\section*{Premises and result}

\textbf{Lecturer.} Take one nonrelativistic electron and finitely many fixed point nuclei of charges $Z_B>0$ at positions $\mathbf R_B$. Use atomic units, put $r_B=|\mathbf r-\mathbf R_B|$, and write the electronic energy of a bound state as $E=-k^2/2$ with $k>0$. The Schr\"odinger equation $H\psi=E\psi$ becomes
\begin{equation}\label{se}
k^2K\psi=\sum_B\frac{Z_B}{r_B}\,\psi,\qquad K=\frac{-\nabla^2+k^2}{2k^2}.
\end{equation}
The Coulomb Sturmian $\chi_\mu$, $\mu=(n,l,m)$, is the normalised hydrogen-like state for nuclear charge $nk$. Its energy is $-k^2/2$ for every $n$, so its copy on nucleus $A$ obeys
\begin{equation}\label{st}
K\chi_{A\mu}=\frac{n}{k\,r_A}\,\chi_{A\mu}.
\end{equation}
With $\nu=(n',l',m')$, we shall show that the Shibuya--Wulfman integrals satisfy
\begin{equation}\label{w}
W_{A\mu,B\nu}\equiv\langle\chi_{A\mu}|K|\chi_{B\nu}\rangle
=\frac nk\Big\langle\chi_{A\mu}\Big|\frac1{r_A}\Big|\chi_{B\nu}\Big\rangle ,
\end{equation}
and that the projections $c_{A\mu}=\langle\chi_{A\mu}|K|\psi\rangle$ obey
\begin{equation}\label{sec}
k\,c_{A\mu}=\sum_{B,\nu}W_{A\mu,B\nu}\,\frac{Z_B}{n'}\,c_{B\nu}.
\end{equation}
For two $1s$ functions a distance $R$ apart, the integral is $w=e^{-s}(1+s)$ with $s=kR$.

\textbf{Student.} But $W$ depends on $k$, so \eqref{sec} is not an ordinary eigenvalue problem.

\textbf{Lecturer.} It is one at each trial $k$. Bound states occur where an eigenvalue equals that $k$.

\section*{First route: expansion in position space}

\textbf{Student.} I can let $K$ act to either side in \eqref{w}, and one side gives $n/r_A$ while the other gives $n'/r_B$. Which is right?

\textbf{Lecturer.} Both are, because $K$ is Hermitian. Acting to the left with \eqref{st} proves \eqref{w}, and acting to the right gives $(n'/k)\langle\chi_{A\mu}|r_B^{-1}|\chi_{B\nu}\rangle$. For a single centre use the explicit functions, with $x=2kr$ and orthonormal spherical harmonics $Y_{lm}$:
\begin{equation}
\chi_\mu=\sqrt{\frac{(2k)^3\,(n-l-1)!}{2n\,(n+l)!}}\;x^le^{-x/2}L^{2l+1}_{n-l-1}(x)\,Y_{lm}.
\end{equation}
The Laguerre relation $\int_0^\infty x^ae^{-x}L^a_iL^a_{i'}\,dx=\delta_{ii'}(i+a)!/i!$ gives
\begin{equation}\label{on}
\Big\langle\chi_{B\mu}\Big|\frac1{r_B}\Big|\chi_{B\nu}\Big\rangle=\frac kn\,\delta_{\mu\nu},
\qquad W_{B\mu,B\nu}=\delta_{\mu\nu}.
\end{equation}
Laguerre polynomials and spherical harmonics are complete, so the Sturmians of any one nucleus are complete with the weight $1/r_B$. By \eqref{on} and \eqref{st},
\begin{equation}\label{ex}
\psi=\sum_\nu c_{B\nu}\chi_{B\nu},\qquad
c_{B\nu}=\frac{n'}k\Big\langle\chi_{B\nu}\Big|\frac1{r_B}\Big|\psi\Big\rangle
=\langle\chi_{B\nu}|K|\psi\rangle .
\end{equation}

\textbf{Student.} If one centre is already complete, several centres are overcomplete. How can the coefficients be unique?

\textbf{Lecturer.} They are projections of $\psi$, so $\psi$ fixes them. I insert the expansion about $B$ into the potential term that belongs to $B$, and remove $1/r_B$ with \eqref{st}:
\begin{equation}
\frac{Z_B}{r_B}\,\psi=kK\sum_\nu\frac{Z_B}{n'}\,c_{B\nu}\chi_{B\nu}.
\end{equation}
Sum over $B$ and compare with \eqref{se}. Since $K\ge 1/2$, it has an inverse and cancels:
\begin{equation}\label{psi}
k\psi=\sum_{B,\nu}\frac{Z_B}{n'}\,c_{B\nu}\chi_{B\nu}.
\end{equation}
Applying $\langle\chi_{A\mu}|K$ gives \eqref{sec}. In the many-centre sum \eqref{psi}, the coefficient of $\chi_{B\nu}$ in $\psi$ is therefore $Z_Bc_{B\nu}/(n'k)$.

\textbf{Student.} That shows \eqref{sec} to be necessary. Could it have spurious solutions?

\textbf{Lecturer.} Take a nonzero square-summable solution with $k>0$ and define $\psi$ by \eqref{psi}. Equation \eqref{sec} says that the projections of this $\psi$ are the given $c_{A\mu}$. Hence $\psi\ne0$, expansion \eqref{ex} holds, and the steps reverse to give \eqref{se}.

For the $1s$ integral, insert $\chi_{1s}=(k^3/\pi)^{1/2}e^{-kr}$ into the last form of \eqref{w}. Use the spheroidal coordinates $\xi=(r_A+r_B)/R$ and $\eta=(r_A-r_B)/R$. Then $r_A=R(\xi+\eta)/2$, and the volume element, integrated over the azimuth, is $2\pi(R/2)^3(\xi^2-\eta^2)\,d\xi\,d\eta$. The factor $\xi+\eta$ cancels, leaving
\begin{equation}
w=\frac{s^2}{2}\int_1^\infty\!d\xi\int_{-1}^1\!d\eta\,(\xi-\eta)\,e^{-s\xi}
=s^2\int_1^\infty\xi e^{-s\xi}\,d\xi=e^{-s}(1+s).
\end{equation}

\section*{Second route: Fock's sphere in momentum space}

\textbf{Student.} You took the factor $1/n'$ from the solved hydrogen atom. Can you obtain it without that input?

\textbf{Lecturer.} Start again from \eqref{se}, with $\phi(\mathbf p)=(2\pi)^{-3/2}\int e^{-i\mathbf p\cdot\mathbf r}\psi\,d^3r$ and $D=p^2+k^2$. Because $\int e^{-i\mathbf p\cdot\mathbf r}r^{-1}d^3r=4\pi/p^2$, the convolution theorem gives
\begin{equation}\label{mom}
D\,\phi(\mathbf p)=\sum_B\frac{Z_B}{\pi^2}\int
\frac{e^{-i(\mathbf p-\mathbf p')\cdot\mathbf R_B}}{|\mathbf p-\mathbf p'|^2}\,\phi(\mathbf p')\,d^3p'.
\end{equation}
Map momentum space onto the unit sphere in four dimensions by $u=(2k\mathbf p,\;k^2-p^2)/D$. The surface element and the chord length are
\begin{equation}\label{geo}
d\Omega=\Big(\frac{2k}{D}\Big)^3d^3p,\qquad
|u-u'|^2=\frac{4k^2\,|\mathbf p-\mathbf p'|^2}{DD'},
\end{equation}
where $D'=p'^2+k^2$. Put $\phi=M\Phi(u)$ with $M=4k^{5/2}/D^2$. All powers of $D$ and $D'$ then cancel from \eqref{mom}:
\begin{equation}\label{sph}
k\,\Phi(u)=\sum_B\frac{Z_B}{2\pi^2}\int
\frac{e^{-i(\mathbf p-\mathbf p')\cdot\mathbf R_B}}{|u-u'|^2}\,\Phi(u')\,d\Omega'.
\end{equation}

\textbf{Student.} The phase separates into a function of $u$ times a function of $u'$, but the denominator does not.

\textbf{Lecturer.} Expand it in the orthonormal hyperspherical harmonics $\mathcal Y_\mu$, of degree $n-1$, whose dependence on the direction of $\mathbf p$ is $Y_{lm}$. The generating function of the Gegenbauer polynomials $C^1_{n-1}$ and their addition theorem give, for $0<t<1$,
\begin{equation}\label{gen}
\frac1{1-2t\,u\cdot u'+t^2}=\sum_{n\ge1}t^{n-1}C^1_{n-1}(u\cdot u')
=2\pi^2\sum_\mu\frac{t^{n-1}}{n}\,\mathcal Y_\mu(u)\,\mathcal Y_\mu^*(u').
\end{equation}
As $t\to1$ the left side becomes $1/|u-u'|^2$, so the kernel $1/(2\pi^2|u-u'|^2)$ has the eigenvalues $1/n$. Define $F_{B\nu}=e^{-i\mathbf p\cdot\mathbf R_B}\mathcal Y_\nu$ and $b_{B\nu}=\int F_{B\nu}^*\Phi\,d\Omega$. Equation \eqref{sph} becomes $k\Phi=\sum_{B,\nu}(Z_B/n')\,b_{B\nu}F_{B\nu}$. Multiply by $F_{A\mu}^*$ and integrate:
\begin{equation}\label{secp}
k\,b_{A\mu}=\sum_{B,\nu}\Big(\int F_{A\mu}^*F_{B\nu}\,d\Omega\Big)\frac{Z_B}{n'}\,b_{B\nu}.
\end{equation}

\textbf{Student.} That matrix is a plain overlap on a sphere. Why should it equal $W$, which contains a Laplacian?

\textbf{Lecturer.} In momentum space $K$ multiplies by $D/(2k^2)$, and
\begin{equation}
M^2\,\frac{D}{2k^2}\,d^3p=\Big(\frac{2k}{D}\Big)^3d^3p=d\Omega .
\end{equation}
By Plancherel's theorem, overlaps on the sphere are thus matrix elements of $K$. Next, $\mathcal Y_\mu$ solves \eqref{sph} for a single nucleus of charge $nk$ at the origin. Hence $M\mathcal Y_\mu$ is the transform of a multiple of $\chi_\mu$, and we recover \eqref{st} and with it the last form of \eqref{w}. The virial theorem gives $\langle\chi_\mu|K|\chi_\mu\rangle=1$, so the multiple has modulus one, and I choose the phase of $\mathcal Y_\mu$ to make it $1$. The factor $e^{-i\mathbf p\cdot\mathbf R_B}$ moves the function to nucleus $B$. The overlap is therefore $W_{A\mu,B\nu}$, the $b_{B\nu}$ are the $c_{B\nu}$, and \eqref{secp} is \eqref{sec}.

For two $1s$ functions, $\mathcal Y_{100}^2=1/(2\pi^2)$, and the phase factor averages over directions to $\sin(pR)/(pR)$. With $q=p/k$,
\begin{equation}
w=\frac{16}{\pi s}\int_0^\infty\frac{q\sin qs}{(1+q^2)^3}\,dq
=\frac{8}{\pi s}\,\mathrm{Im}\int_{-\infty}^\infty\frac{q\,e^{iqs}}{(1+q^2)^3}\,dq .
\end{equation}
Close the contour in the upper half-plane. The triple pole at $q=i$ has the residue
\begin{equation}
\frac12\,\frac{d^2}{dq^2}\,\frac{q\,e^{iqs}}{(q+i)^3}\bigg|_{q=i}=\frac{s(1+s)\,e^{-s}}{16},
\end{equation}
and the residue theorem gives $w=e^{-s}(1+s)$ again.

\section*{The $\sigma_g$ state of H$_2^+$}

\textbf{Lecturer.} Take two equal charges $Z$ and retain one $1s$ function on each. Equation \eqref{sec} reduces to $kc_A=Z(c_A+wc_B)$ and $kc_B=Z(wc_A+c_B)$. The solutions $c_A=\pm c_B$ require
\begin{equation}\label{root}
k=Z\left[1\pm e^{-kR}(1+kR)\right].
\end{equation}
The upper sign is $\sigma_g$ and the lower is $\sigma_u$. Since $dw/ds=-se^{-s}$, $w$ falls from $1$ to $0$, and the $\sigma_g$ equation has a single root, between $Z$ and $2Z$. It tends to the united-atom value $2Z$ as $R\to0$ and to the separated-atom value $Z$ as $R\to\infty$. For $Z=1$ and $R=2$ bohr it is $k=1.277$, so that $E=-0.815$ hartree.

\textbf{Student.} Adding the nuclear repulsion $Z^2/R$ gives $-0.315$ hartree, above the $-1/2$ of a separated atom and proton. Where has the bond gone?

\textbf{Lecturer.} Truncation discards part of the attraction. Build $\psi$ from the retained terms of \eqref{psi}; then $k^2\langle\psi|K|\psi\rangle=k\sum Z_B|c_{B\nu}|^2/n'$, summed over those terms. By \eqref{on} and \eqref{ex}, the expectation value of $\sum_BZ_B/r_B$ is the same sum over all projections of $\psi$. Subtracting,
\begin{equation}\label{bound}
\Big\langle\psi\Big|H+\frac{k^2}2\Big|\psi\Big\rangle
=-k\sum_{\text{omitted}}\frac{Z_B}{n'}\,\big|\langle\chi_{B\nu}|K|\psi\rangle\big|^2\le0 .
\end{equation}
By the variational principle, the truncated $-k^2/2$ is an upper bound on the electronic ground-state energy, and the mean energy of $\psi$ is at least as good a bound.

For $\psi=\chi_A+\chi_B$, the same spheroidal coordinates give the overlap $S=e^{-s}(1+s+s^2/3)$ and $j=\langle\chi_A|r_B^{-1}|\chi_A\rangle/k=[1-e^{-2s}(1+s)]/s$. The squared norm is $2(1+S)$, the element of $K$ is $2(1+w)$, and that of the attraction is $2Zk(1+j+2w)$. Using $k=Z(1+w)$,
\begin{equation}
\frac{\langle\psi|H|\psi\rangle}{\langle\psi|\psi\rangle}=-\frac{k^2}{2}-Zk\,\frac{j-w^2}{1+S}.
\end{equation}
With the repulsion added, this is $-0.586$ hartree. It lies below $-1/2$, so the ion is bound.

Solving \eqref{root} at each $R$ and adding the repulsion turns these two upper bounds into the potential curves plotted here for $Z=1$. The truncated value $-k^2/2+Z^2/R$ stays above $-1/2$ over the whole range and shows no bond. The mean energy of the same $\psi=\chi_A+\chi_B$ restores the attraction omitted in \eqref{bound}, and its curve has a well that reaches -0.586 hartree near $R=2$ bohr.

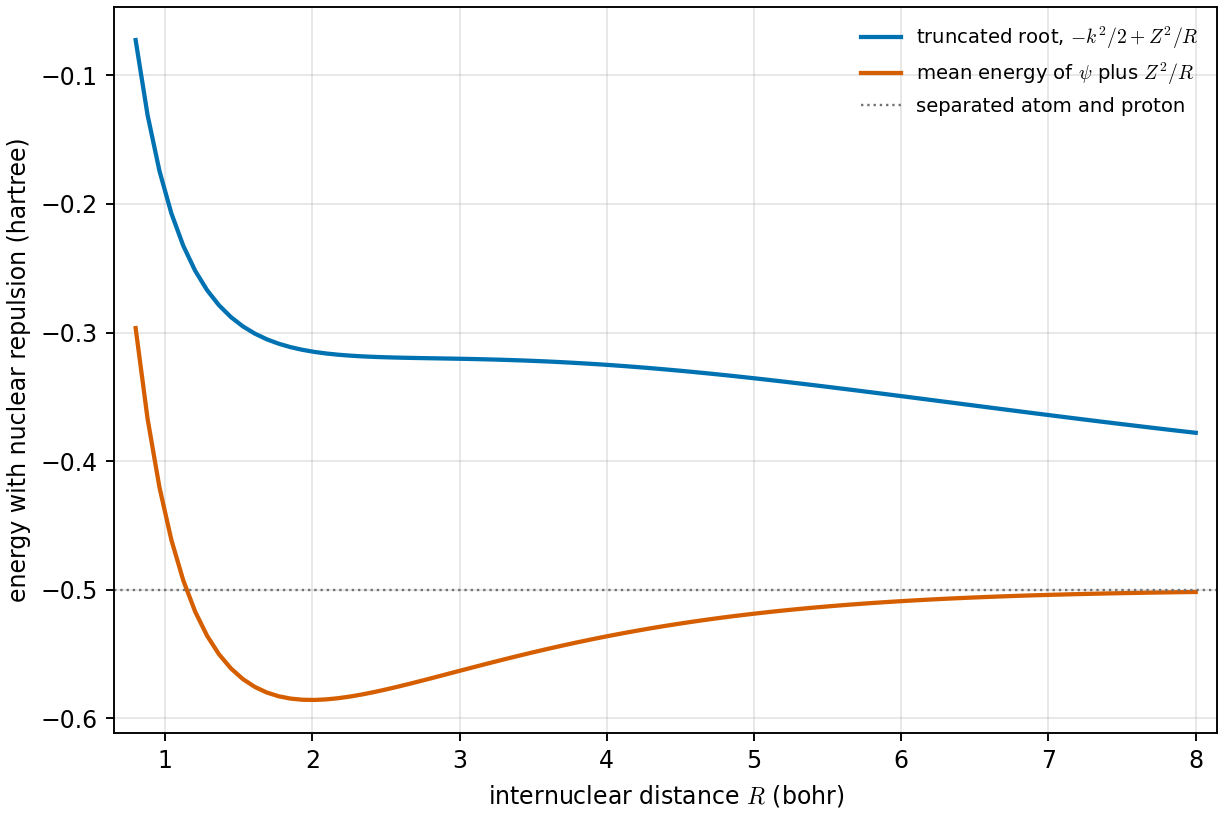

\section*{What each route assumes}

\textbf{Student.} Both routes reach the same matrix. Do they rest on the same premises?

\textbf{Lecturer.} They share the Hamiltonian in \eqref{se}, a negative energy, and a state of finite norm and finite kinetic energy. Both use a single exponent $k$, tied to that energy, for all functions on all centres, so that one operator $K$ serves in \eqref{st} throughout.

The first route takes the hydrogen-like solutions as known. It uses their completeness with the weight $1/r_B$, and the Hermiticity and invertibility of $K$. Hardy's inequality, $\int|f|^2r_B^{-2}\,d^3r\le4\int|\nabla f|^2\,d^3r$, bounds the weighted norm by a multiple of $\langle f|K|f\rangle^{1/2}$. This puts $\psi$ in the space where \eqref{ex} converges and permits the termwise steps.

The second route uses the Fourier transform of the Coulomb potential, Plancherel's theorem, and the completeness and addition theorem of the hyperspherical harmonics. The inverse square in \eqref{mom} is what lets \eqref{geo} turn the kernel into a function of the chord. The weights $1/n$ come out as eigenvalues, and the hydrogen spectrum $k=Z/n$ follows from them. The function $\Phi$ must be square integrable, which is the condition that $\langle\psi|K|\psi\rangle$ be finite.

\textbf{Student.} It also sets $t=1$ in \eqref{gen}. With $u\cdot u'=\cos\theta$ the terms are then $\sin n\theta/\sin\theta$, which do not tend to zero.

\textbf{Lecturer.} The limit is taken after integration against a harmonic. The denominator in \eqref{gen} equals $(1-t)^2+t|u-u'|^2$, and $1/|u-u'|^2$ is integrable on the sphere. Dominated convergence therefore carries the eigenvalues $t^{n-1}/n$ into $1/n$, and completeness makes the expansion an operator identity.

Neither route truncates the basis to reach \eqref{sec}. Retaining one $1s$ function per nucleus is a further premise, which yields \eqref{root} and, by \eqref{bound}, an upper bound on the $\sigma_g$ ground-state energy.